# Phase error of a one-dimensional Dirac quantum walk

The walk advances a free Dirac particle by two moves: a shift of one site, exact without mass, and a local rotation (the coin), exact at zero momentum. An error needs both mass and momentum, which is why each pair of contours in Fig. 1 meets on both axes. The phase per step, $\theta=\omega\,dt$, is even in $a$ and in $\mu$, so the lowest correction that vanishes on both axes is proportional to $a^2\mu^2$. Expanding the walk's dispersion relation gives its coefficient:

$$\theta^2\approx a^2+\mu^2-\tfrac13a^2\mu^2 .$$

The minus sign can be read along the diagonal $a=\mu$: of two contours with the same label, the one farther from the origin belongs to the evolution whose phase advances more slowly. The formula also predicts their separation on this line, about $\theta^3/24$. For the outermost pair this is 0.16 rad, whereas the drawn gap between corner and arc exceeds a full grid interval (0.39 rad). The leading term has failed there.

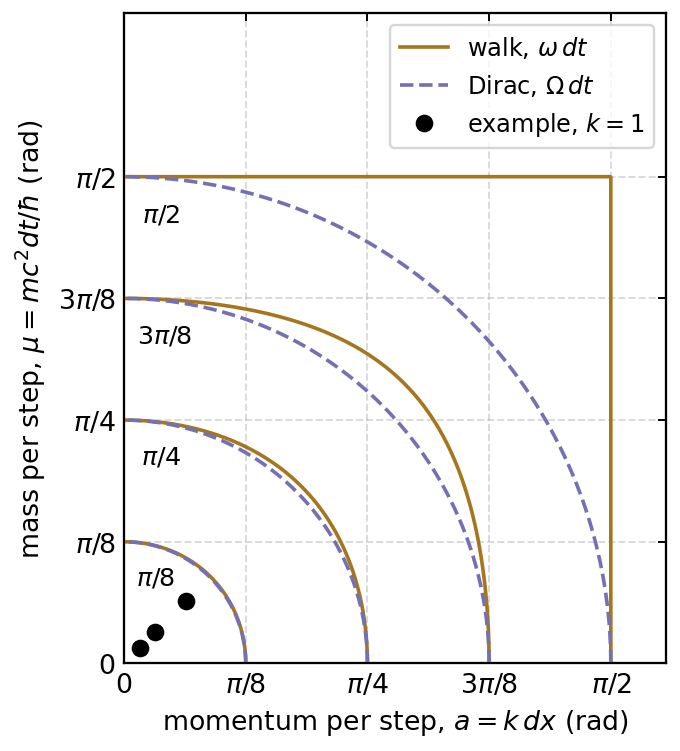

**Figure 1.** Contours of equal phase per time step for a free Dirac particle in one dimension, calculated from the dispersion relations of the walk, $\cos(\omega\,dt)=\cos\mu\cos a$ (solid), and of the Dirac equation, $\Omega\,dt=\sqrt{a^2+\mu^2}$ (dashed). Labels give the phase in radians. Here $k$ is the wave number, $m$ the mass, and the lattice spacing is $dx=c\,dt$. Black points: $k=1$ with $dt=0.05$, 0.1 and 0.2, in units $\hbar=m=c=1$.

The shape of the outermost solid contour shows what has gone wrong. Along its top edge the phase does not depend on momentum, so the group velocity, $c\,d\theta/da$, is zero. At this value of $\mu$ the coin turns all right-moving amplitude into left-moving amplitude and vice versa. Whatever moves one site in one step moves back in the next, and a wave packet stays where it is, whatever its momentum. The dashed arc slopes downward away from the vertical axis: a Dirac particle with momentum does travel.

The black points lie where the two kinds of contour can hardly be told apart, yet the remaining error matters in a long run. At the point farthest from the origin, $a=\mu=0.2$, the correction lowers the phase by

$$\frac{a^2\mu^2}{6\sqrt{a^2+\mu^2}}\approx9.4\times10^{-4}\ \text{rad}$$

per step, which adds up to 0.38 rad after 400 steps. Halving $dt$ at fixed $k$ and $m$ moves a point halfway to the origin and divides the error per step by about eight. Since twice as many steps are then needed, the error at a fixed final time falls by a factor of about four: the phase is accurate to second order.